Margin comments on the valley Hall effect in hole-doped WSe₂

At "massive Dirac cone". Berry curvature is Ω = ∂ₓA_y − ∂_yAₓ with A = i⟨u|∇u⟩, or Ω = i Tr(P[∂ₓP, ∂_yP]) with the band projector P. One orbital has P = 1 and Ω = 0, so the smallest model has two. For valley τ = ±1 and gap Δ > 0,

H = ħv(τkₓσₓ + k_yσ_y) + (Δ/2)σ_z,
energies ±ε, ε = ½√(Δ² + 4ħ²v²k²), counted from midgap.

At "Ω_c = −Ω_v". The valence projector P = ½(1 − H/ε) gives

Ω_v = 2τħ²v²Δ/(Δ² + 4ħ²v²k²)^(3/2).

The conduction projector is 1 − P. A commutator has zero trace, so Ω_c = −Ω_v.

At "flux ±π". Let the cone extend to infinite k. The valence flux outside radius k is τπΔ/(2ε). At k = 0 it is τπ, whatever the gap.

At "μ in a band". Take carriers of charge −e, zero temperature and the intrinsic term alone. Then σ = J_y/Eₓ = −σ_xy equals (e²/h)/(2π) times the occupied flux. Holes empty the disc k < k_F, leaving

σ = τ(e²/2h)r, r = Δ/(2|μ|).

For μ in the conduction band, the full valence band gives flux τπ and the electron disc −τπ(1 − r), so σ is the same.

At "spin Hall equals valley Hall". Let spin s = ±1 be conserved. The upper valence band has s = τ and holds the holes; the lower has s = −τ and stays full. With equal valleys,

valley: Σ τσ = (e²/h)(r + 1),
spin: Σ sσ = (e²/h)(r − 1).

The totals differ by 2e²/h. What agrees is the hole contribution, −(e²/h)(1 − r) in both, measured from the undoped state r = 1.

At "numbers". Set ħv = at, with a = 3.282 Å (bulk 2H-WSe₂, compiled in arXiv:1605.07067) and assumed t = 1.2 eV, Δ = 1.6 eV for the upper band and valence splitting 0.4 eV. Each valley holds p = k_F²/(4π) = 5 × 10¹² cm⁻² holes. Then |μ| = 0.8588 eV, which is 58.8 meV below the upper band edge and less than the splitting, so the lower band is full. With r = 0.9316, the hole contribution is −0.0684 e²/h to each sum; the totals are 1.93 e²/h (valley) and −0.0684 e²/h (spin).

At "low density". Expanding ε gives the edge mass m* = Δ/(2v²), here 0.393 electron masses. For hole densities p_τ,

r_τ = [1 + 8πħ²p_τ/(m*Δ)]^(−1/2).

The full lower bands cancel in the charge Hall conductivity, leaving (e²/2h)(r₊ − r₋). To first order in density this is

−(e²/h) 2πħ²δp/(m*Δ), δp = p₊ − p₋.

For p₊ = 6 × 10¹² cm⁻² and p₋ = 4 × 10¹² cm⁻², the closed form gives −0.0123 e²/h and the linear law −0.0152 e²/h, a ratio of 0.809. With both densities ten times smaller the ratio is 0.978, closer to 1.

The total hole density p₊ + p₋ is varied in the plot of the charge Hall conductivity, with p₊/p₋ = 1.5 and the values of a, t and Δ held fixed. The closed form and the linear law start with the same slope, but the closed form then bends away towards smaller magnitudes, so the linear law increasingly overstates the response.

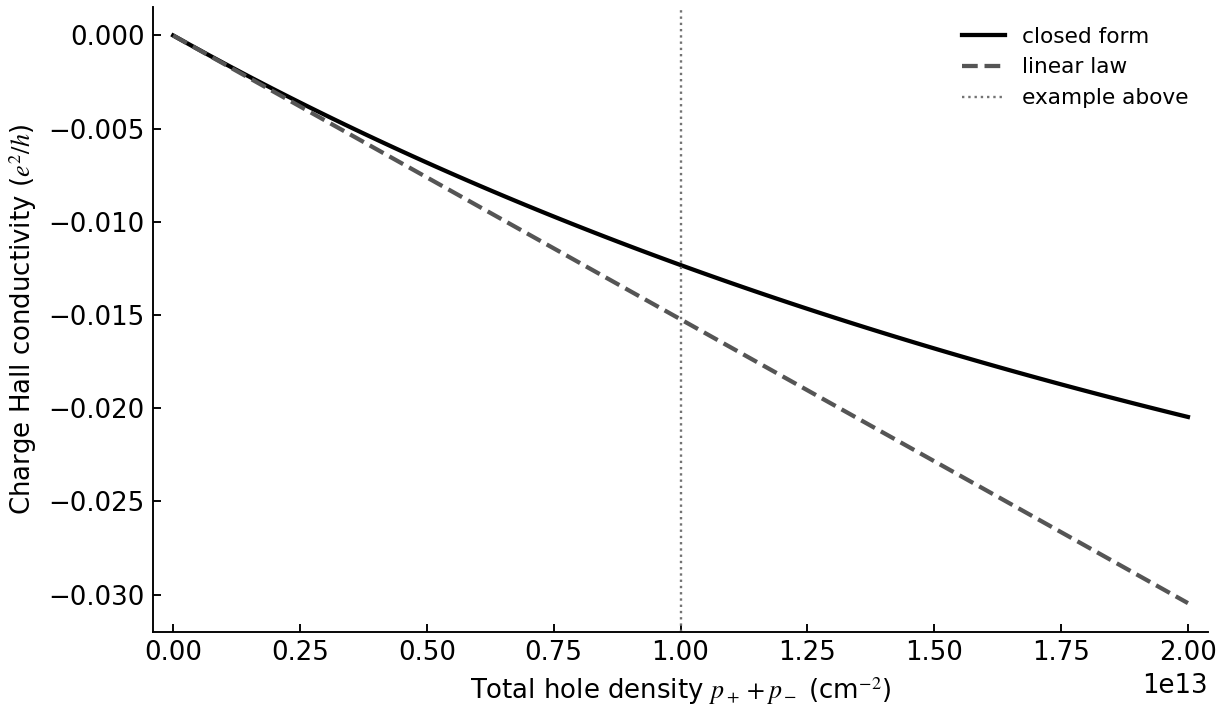

